# A third level beside a two-level system

A weakly coupled, detuned two-level system is periodic: a little amplitude enters the upper level, then all of it comes back. Now couple that upper level to a third one with the same energy as the first. Many people expect the two-level solution to remain correct at least at the moments when its upper level is empty, since nothing can leak onward then. The figure tests this in a model with both couplings $g=0.1$ and the middle level raised by $\delta=2$, starting in the first level.

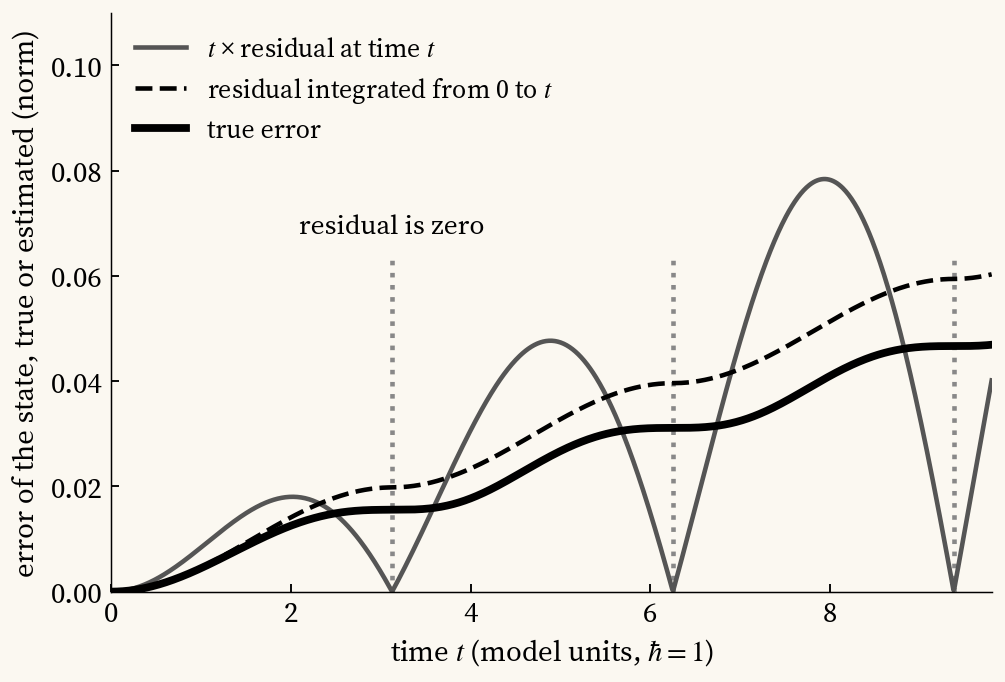

The thick curve is the distance between the exact three-level state and the two-level solution. The residual is the amount by which the two-level solution violates the three-level Schrödinger equation at one instant. It equals $g$ times the size of the middle amplitude, so it vanishes at each dotted line.

**What carries over.** The rhythm does. At the dotted lines the middle level of the two-level solution is empty, and the thick curve runs flat: no new error is being added.

**What changes.** The return is lost. Follow the thick curve from one dotted line to the next: each flat stretch lies higher than the last, by nearly equal steps. A zero residual says that the error has stopped growing for a moment, not that it has gone. The grey curve, which judges the whole history by the latest residual, drops to zero at just these times. The dashed curve adds up the residual's size over all earlier times and stays above the true error, because it ignores partial cancellation between contributions of different phase.

Why don't the contributions cancel completely? For weak coupling, the middle amplitude is approximately

$$c_2(t)=\frac{g}{\delta}\left(e^{-i\delta t}-1\right).$$

In the complex plane this is a circle that passes through zero but is not centred there. Over a full turn the average has size $g/\delta=0.05$. The third level is fed at $g$ times this average:

$$\frac{g^2}{\delta}=\frac{0.01}{2}=0.005 \text{ per unit time}.$$

To check this, read the height of the thick curve at the third dotted line and divide by the time there, about 9.4.

This slow rate acts as a direct coupling between the first and third levels. Since they have equal energies, and equal couplings shift them equally, the transfer can become almost complete. It takes a time of about

$$\frac{\pi}{2\times0.005}\approx314,$$

or some hundred periods, far beyond the right edge of the plot. The two-level solution, meanwhile, never puts more than about 1% of the population outside the first level.